# Pressure budget of a gas-filled EUV path

A gas-filled optical path of length $L$ must deliver at least a fraction $T$ of the photons that enter it, with $0<T<1$. For an ideal gas at temperature $T_g$, with photoabsorption cross-section $\sigma$ per molecule, the highest uniform pressure that meets this requirement is

$$p_{\max}=\frac{k_BT_g}{\sigma L}\,\ln\frac1T , \tag{1}$$

where $k_B$ is the Boltzmann constant. We first obtain this budget from one site with two states. We then let the site hold more molecules until it becomes an ideal gas, compare it with the Beer–Lambert law, and evaluate it for a model of hot hydrogen near a source plasma.

## Premises and notation

The derivation rests on five premises.

1. The light is monochromatic and follows straight rays of length $L$.
2. Absorption is the sole loss, and an absorbed photon is not re-emitted into the beam.
3. The beam is a weak probe: it leaves the number, state and temperature of the molecules unchanged.
4. Molecules absorb independently and stand still while a photon crosses the path.
5. The gas is classical, consists of one species, and is in equilibrium at temperature $T_g$ and absolute pressure $p$.

The cross-section is defined so that one molecule, placed at random in a uniform beam of area $A$, absorbs on average the fraction $\sigma/A$ of the photons. We write $t$ for the transmission that the gas has at a given pressure and $T$ for the required value, so the requirement reads $t\ge T$. The optical depth is $\tau=\ln(1/t)$.

## One site with two states

Divide the gas into identical, independent tubes parallel to the beam, each with cross-sectional area $\sigma$ and length $L$. One tube is one site, and its volume is

$$v=\sigma L .$$

A photon travels along a single tube. It passes if the tube is empty and is absorbed if the tube holds a molecule. One molecule then blocks an area $\sigma$ of the beam, in agreement with the definition of the cross-section.

In the smallest model the site has two states, empty and singly occupied. It exchanges molecules with a reservoir at temperature $T_g$ and chemical potential $\mu$. The empty state has statistical weight 1, and the occupied state has weight

$$y=z_1\,e^{\mu/k_BT_g},$$

where $z_1$ is the partition function of one molecule in the tube, including its internal states. The grand partition function of the site is the sum of the weights, $\xi=1+y$.

**Transmission.** The photon passes with the probability that the site is empty:

$$t=\frac1\xi . \tag{2}$$

**Pressure.** A vessel of $M$ independent sites has volume $V=Mv$ and grand potential $\Omega=-Mk_BT_g\ln\xi$. Its volume changes by adding sites at fixed $T_g$, $\mu$ and $v$, so the pressure $p=-\partial\Omega/\partial V$ is

$$p=\frac{k_BT_g}{v}\,\ln\xi . \tag{3}$$

**Budget.** The same quantity $\xi$ appears in (2) and (3). Eliminating it gives

$$t=\exp\!\left(-\frac{p\,\sigma L}{k_BT_g}\right). \tag{4}$$

The transmission falls monotonically with pressure. The highest allowed pressure is therefore the one at which $t=T$, and solving (4) for it gives (1). The chemical potential and the internal partition function have dropped out.

Equation (4) is a Boltzmann factor. The product $pv$ is the reversible work needed to empty one tube against the gas pressure, and the budget limits this work to $k_BT_g\ln(1/T)$.

## From two states to an ideal gas

The mean number of molecules on a site is $\bar m=y\,\partial\ln\xi/\partial y$, and the number density is $n=\bar m/v$. For the two-state site,

$$\bar m=\frac{y}{1+y}=1-t,\qquad pv=-k_BT_g\ln(1-\bar m).$$

This equation of state differs from the ideal-gas law $pv=\bar m k_BT_g$, because the site refuses a second molecule.

To remove that restriction, allow up to $K$ molecules on the site. A state with $m$ indistinguishable, non-interacting molecules has weight $y^m/m!$, so

$$\xi_K=\sum_{m=0}^{K}\frac{y^m}{m!}.$$

The empty state still has weight 1, and the photon still passes when the site is empty. Equations (2) and (3) therefore hold with $\xi_K$ in place of $\xi$, and **the budget (1) holds for every $K\ge1$**. The capacity $K$ changes the density at which the budget is reached. Setting $\xi_K=1/T$ gives that density in closed form for three cases.

**Two states, $K=1$.** From $1+y=1/T$,

$$y=\frac1T-1,\qquad \bar m=1-T .$$

**Three states, $K=2$.** The positive root of $1+y+y^2/2=1/T$ gives

$$y=\sqrt{\frac2T-1}-1,\qquad \bar m=T\,y\,(1+y).$$

**Unlimited occupancy, $K\to\infty$.** The series sums to $\xi=e^y$, so

$$y=\bar m=\ln\frac1T .$$

In the last case (3) becomes $pv=\bar m k_BT_g$, which is the ideal-gas law $p=nk_BT_g$. The occupancy follows the Poisson distribution

$$P_m=e^{-\bar m}\,\frac{\bar m^m}{m!}.$$

The budget thus has a counting interpretation: at $p_{\max}$, a tube of area $\sigma$ drawn along the path contains on average $\ln(1/T)$ molecules of the ideal gas.

This mean exceeds the absorbed fraction $1-T$, because a photon can be absorbed once, however many molecules lie in its tube. The excess is the mean number of molecules hidden behind the first:

$$\bar m-(1-T)=\sum_{m=2}^{\infty}(m-1)P_m .$$

## Comparison with the general statement

The general derivation needs no sites. A slab of thickness $dx$ and area $A$ contains $nA\,dx$ molecules, each of which removes the fraction $\sigma/A$ of the beam. The photon flux $\Phi$ therefore obeys the Beer–Lambert law,

$$\frac{d\Phi}{dx}=-n\sigma\Phi,\qquad t=\exp\!\left(-\sigma\int_0^L n\,dx\right). \tag{5}$$

For a uniform ideal gas, $n=p/(k_BT_g)$, and (5) reduces to (4). The site model and the continuum give the same budget at every $T$ between 0 and 1, with no expansion in the optical depth.

For the ideal gas, this agreement is independent of how wide we draw the tubes. Take tubes of any area $a\ge\sigma$, and let each molecule in a tube absorb the photon with probability $q=\sigma/a$. The mean occupancy is now $\bar m=naL$, and a photon survives $m$ molecules with probability $(1-q)^m$. Averaging over the Poisson distribution gives

$$t=\sum_{m=0}^{\infty}P_m(1-q)^m=e^{-q\bar m}=e^{-n\sigma L}. \tag{6}$$

The area $a$ has cancelled.

The two-state site does depend on this choice. With area $a$ its transmission is $1-q\bar m$, and its equation of state gives $\bar m=1-e^{-paL/k_BT_g}$. With the abbreviation $u=p\sigma L/(k_BT_g)$,

$$t=1-q+q\,e^{-u/q}. \tag{7}$$

For $q=1$ this equals $e^{-u}$, which is (4). For $q<1$ and $u>0$ it exceeds $e^{-u}$, because the exponential is strictly convex. The two-state model therefore reproduces the budget when its site has the area $\sigma$, while the ideal-gas site reproduces it for every $a\ge\sigma$.

## Numbers for hot hydrogen

Take a path of 2 m filled with molecular hydrogen at 1000 K, and require a transmission of 0.9. The wavelength is 6.7 nm, which corresponds to a photon energy of 185 eV. The wavelength enters (1) through $\sigma$, for which we take an assumed model value of 7 × 10⁻²⁵ m² per molecule. We also assume that the gas is undissociated. All pressures below belong to this model gas.

The site volume is $v$ = 1.4 × 10⁻²⁴ m³. The pressure that gives unit optical depth is $k_BT_g/v$ = 9.86 kPa, and the allowed optical depth is $\ln(1/T)$ = 0.1054. Their product is the budget,

**$p_{\max}$ = 1039 Pa.**

The table evaluates each site model from its own weight $y$, with the pressure taken from (3). The last column equals 1 for an ideal gas.

| Model | $y$ | $\bar m$ | $n$ (m⁻³) | $p$ (Pa) | $p/(nk_BT_g)$ |
|---|---|---|---|---|---|
| $K=1$ | 0.1111 | 0.1000 | 7.143 × 10²² | 1039 | 1.054 |
| $K=2$ | 0.1055 | 0.1050 | 7.501 × 10²² | 1039 | 1.003 |
| $K\to\infty$ | 0.1054 | 0.1054 | 7.526 × 10²² | 1039 | 1.000 |
| Beer–Lambert | – | – | 7.526 × 10²² | 1039 | 1 |

All four pressures agree, and the density rises toward the ideal-gas value as the capacity grows. In the ideal gas a tube is empty with probability 0.900, holds one molecule with probability 0.0948, and holds two or more with probability 0.00518.

Doubling the tube area, so that $q=1/2$, leaves the ideal-gas transmission at 0.9 by (6). At the same pressure, (7) gives the two-state site a transmission of $(1+T^2)/2$ = 0.905.

### The linear estimate

Inserting the two-state density $(1-T)/v$ into the ideal-gas law gives the linear estimate

$$p_{\rm lin}=\frac{k_BT_g}{\sigma L}\,(1-T).$$

Since $1-T<\ln(1/T)$ for $0<T<1$, this estimate lies below the budget. It meets the transmission requirement but leaves part of the allowed pressure unused.

| Required $T$ | $\ln(1/T)$ | $p_{\max}$ (Pa) | $p_{\rm lin}$ (Pa) | $p_{\rm lin}/p_{\max}$ |
|---|---|---|---|---|
| 0.99 | 0.01005 | 99.11 | 98.62 | 0.995 |
| 0.9 | 0.1054 | 1039 | 986.2 | 0.949 |
| 0.5 | 0.6931 | 6836 | 4931 | 0.721 |

## Two sites: a hot zone and a cool zone

Assume from here on that $\sigma$ is independent of temperature. Equation (1) is then proportional to $T_g$, because a hotter gas at the same pressure has fewer molecules in the tube. The allowed density, $\ln(1/T)/(\sigma L)$, contains no temperature. Heating a sealed, rigid vessel uniformly therefore raises its pressure and its budget in the same ratio and leaves its transmission unchanged.

To describe a path that is hot near the source and cooler beyond, put two independent ideal-gas sites in series. They have lengths $L_h$ and $L_c$, with $L_h+L_c=L$, and each is in equilibrium at its own temperature, $T_h$ or $T_c$. We take the pressure to be the same in both. The photon passes if both sites are empty, so the two transmissions multiply:

$$t=\exp\!\left[-\frac{p\sigma}{k_B}\left(\frac{L_h}{T_h}+\frac{L_c}{T_c}\right)\right].$$

The budget keeps the form (1), with $T_g$ replaced by the length-weighted harmonic mean

$$T_{\rm eff}=\frac{L}{L_h/T_h+L_c/T_c}.$$

Inserting $n(x)=p/[k_BT_g(x)]$ into (5) gives the general counterpart,

$$\frac1{T_{\rm eff}}=\frac1L\int_0^L\frac{dx}{T_g(x)},$$

which reduces to the two-site result for a step profile.

Let the first 0.5 m of the path be at 1000 K and the remaining 1.5 m at 300 K. Then $T_{\rm eff}$ = 364 K, and the budget falls to 378 Pa. The hot zone occupies 25 % of the length but contributes 9.1 % of the optical depth. Filling this path to the all-hot budget of 1039 Pa would give a transmission of 0.748, below the required 0.9.

## More than one species

In an ideal mixture, each species $i$ has its own independent Poisson occupancy. Choose a tube at least as wide as the largest cross-section and apply (6) to each species. The survival probabilities multiply, so

$$t=\exp\!\left(-L\sum_i n_i\sigma_i\right).$$

With mole fractions $x_i$, the densities are $n_i=x_ip/(k_BT_g)$. Equation (1) then holds for the total pressure, with $\sigma$ replaced by the mean cross-section per particle,

$$\bar\sigma=\sum_i x_i\sigma_i .$$

Two examples use the uniform path at 1000 K.

**Dissociation.** Let a fraction $f$ of the hydrogen molecules be split into atoms of cross-section $\sigma_{\rm H}$. Each original molecule yields on average $1+f$ particles, so

$$\bar\sigma=\frac{(1-f)\,\sigma+2f\,\sigma_{\rm H}}{1+f}.$$

With an assumed $\sigma_{\rm H}$ of 3.5 × 10⁻²⁵ m², equal to $\sigma/2$, this becomes $\sigma/(1+f)$, and the budget grows by the factor $1+f$. An assumed $f$ of 0.1 gives 1143 Pa.

**An absorbing impurity.** Add to the undissociated gas an impurity with an assumed mole fraction $x_{\rm imp}$ of 0.001 and an assumed cross-section $\sigma_{\rm imp}$ of 2 × 10⁻²² m². The mean cross-section is

$$\bar\sigma=(1-x_{\rm imp})\,\sigma+x_{\rm imp}\,\sigma_{\rm imp},$$

which here is 8.99 × 10⁻²⁵ m². The impurity contributes 22 % of the optical depth and lowers the budget from 1039 Pa to 809 Pa.

Replacing $\sigma$ by $\bar\sigma$, or $T_g$ by $T_{\rm eff}$, changes only the rate at which the transmission (4) falls with pressure. The figure shows $t$ against $p$ for the 2 m path in the four cases above, and each curve crosses the required $T$ = 0.9 at its own budget. Dissociation with $f$ = 0.1 moves the crossing from the 1039 Pa of uniform hydrogen at 1000 K up to 1143 Pa, while the impurity moves it down to 809 Pa and the cool zone at 300 K to 378 Pa.

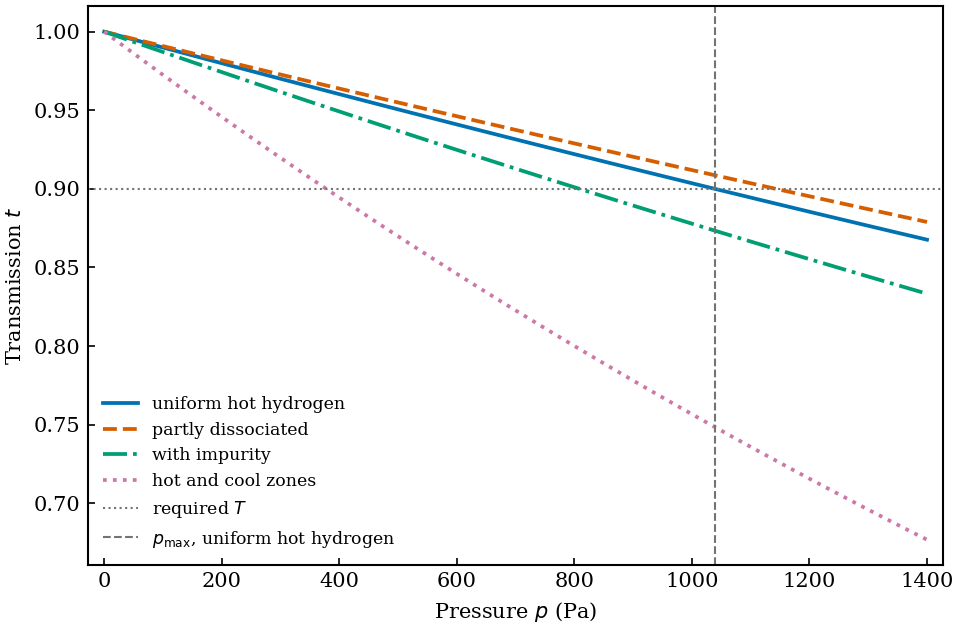

